Removal delay before conversion in a shared TMA exposure

Model

A Si3N4 film carries a surface oxide, treated as SiO2 of thickness s, and above it an AlF3 overlayer of thickness f. One exposure to trimethylaluminium (TMA) at constant pressure P and temperature does two jobs in sequence: it removes the fluoride, then converts the bared oxide to Al2O3. Let x be the thickness of SiO2 consumed by conversion after total exposure time t.

The premises are:

• The fluoride recedes uniformly at the rate qP, and no oxide converts until it is gone.
• Conversion is limited by quasi-steady diffusion through the Al2O3 already formed. The product thickness is proportional to x and the driving concentration to P, so dx/dt = bP/(2x).
• The coefficients q and b do not depend on P, f or x, and some oxide remains: x < s.

Removal takes the time f/(qP). From then on 2x dx = bP dt, with x = 0 at the start of conversion. Integration gives

x = 0 for Pt ≤ f/q
x = √[b(Pt − f/q)] for Pt > f/q

The threshold exposure is f/q. The thickness x is continuous there, but its slope is not: dx/dt is zero before the threshold and grows without bound as the threshold is approached from above, because x → 0 in bP/(2x).

Question

A model stack has these assumed parameters: f = 3 nm, s = 3 nm, q = 0.001 nm/(Pa s) and b = 0.002 nm²/(Pa s). The exposure is 200 Pa for 20 s. How does x respond to each of these changes, made one at a time from the same starting point?

A. P rises by 10 %, at the same t.
B. f rises by 10 %.
C. q rises by 10 %.
D. b rises by 10 %.
E. f rises by 40 %.
F. P is doubled and t is halved.

Reasoning first

Split the exposure into the part spent on fluoride, f/q, and the margin left for conversion, M = Pt − f/q. Then x = √(bM).

The signs follow at once. More pressure enlarges M, and so does faster removal. A thicker fluoride shrinks M. A larger b leaves M alone and raises x directly.

The sizes depend on the ratio r = Pt/M. A small fractional change in P changes M by r times that fraction, and the square root halves the effect. The fluoride term f/q equals (r − 1)M, so f and q act with the weight r − 1. The fractional change in x per small fractional change in each parameter is therefore:

P: +r/2
f: −(r − 1)/2
q: +(r − 1)/2
b: +1/2

Here Pt = 4000 Pa s and f/q = 3000 Pa s, so M = 1000 Pa s and r = 4. The predictions for the first four changes are:

A: up by about 20.0 %
B: down by about 15.0 %
C: up by about 15.0 %
D: up by about 5.0 %

Change E must be compared with the threshold. Conversion stops altogether once f reaches qPt = 4 nm, and the new fluoride is 4.20 nm thick. The prediction is x = 0.

Change F leaves the product Pt as it was, so x should not move.

Calculation

The starting value is x = √(bM) = 1.41 nm. Putting each changed parameter into the full formula gives:

A: x = 1.67 nm, up by 18.3 %
B: x = 1.18 nm, down by 16.3 %
C: x = 1.60 nm, up by 12.8 %
D: x = 1.48 nm, up by 4.9 %
E: x = 0, since the exposure ends before the fluoride is cleared
F: x = 1.41 nm, unchanged

All these values lie below s, as the model requires.

Why the two sets differ

The signs agree, but each calculated x in A to D lies below its small-change prediction. Above the threshold, x is a concave function of each of P, f, q and b, so its tangent lies above the curve. The tangent therefore overstates a gain and understates a loss. This also separates B from C: their predicted sizes are equal, yet the loss from thicker fluoride exceeds the gain from faster removal.

The factor k multiplies one of P, f, q and b at a time in the plot of x, while the other three keep their starting values (P = 200 Pa, f = 3 nm, q = 0.001 nm/(Pa s), b = 0.002 nm²/(Pa s)) and t stays at 20 s. The curves meet at k = 1, where the one for P is steepest and the one for b flattest. The curve for f bends down to zero at k = 1.33, before the factor 1.40 of change E is reached.

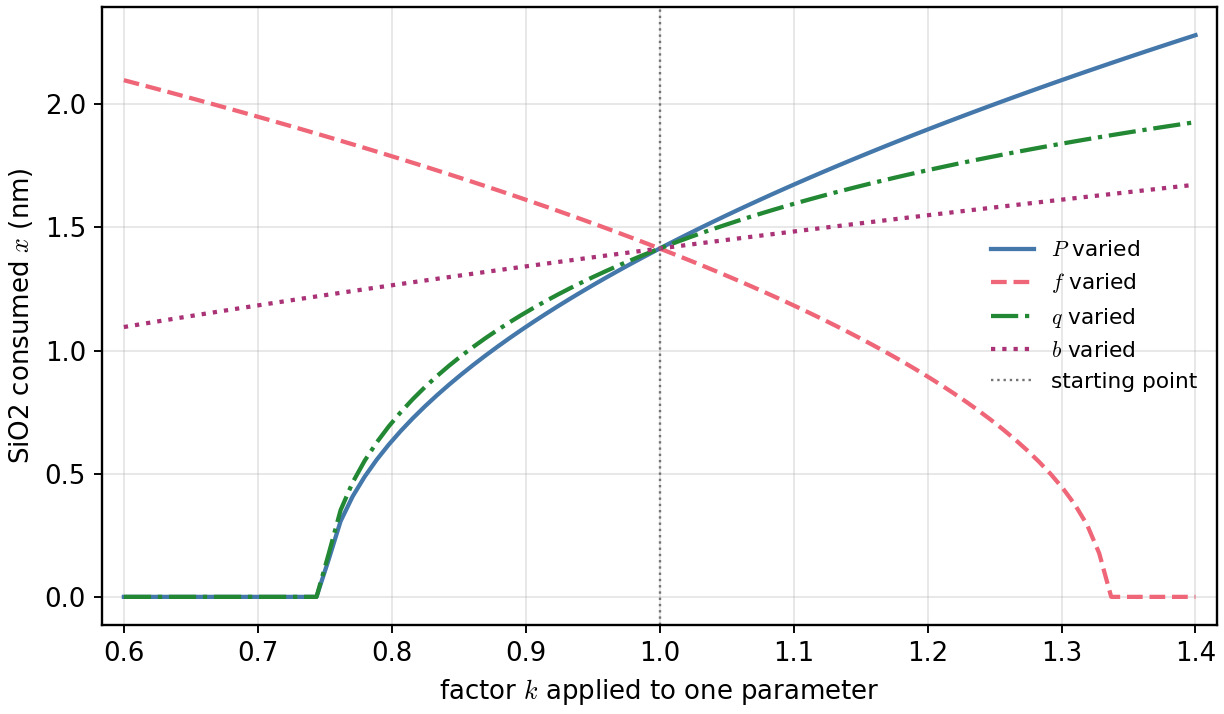

What F does change

The removal delay f/(qP) falls from 15 s to 7.50 s, and the time left for conversion falls from 5 s to 2.50 s. Conversion runs at twice the pressure for half the time, which gives the same x.

Answer

Near the threshold M is small and r is large, so x responds strongly to P, f and q. Its fractional response to a small change in b stays at one half. For increases of 10 % in this model stack, the order of effect, largest first, is P, f, q, b.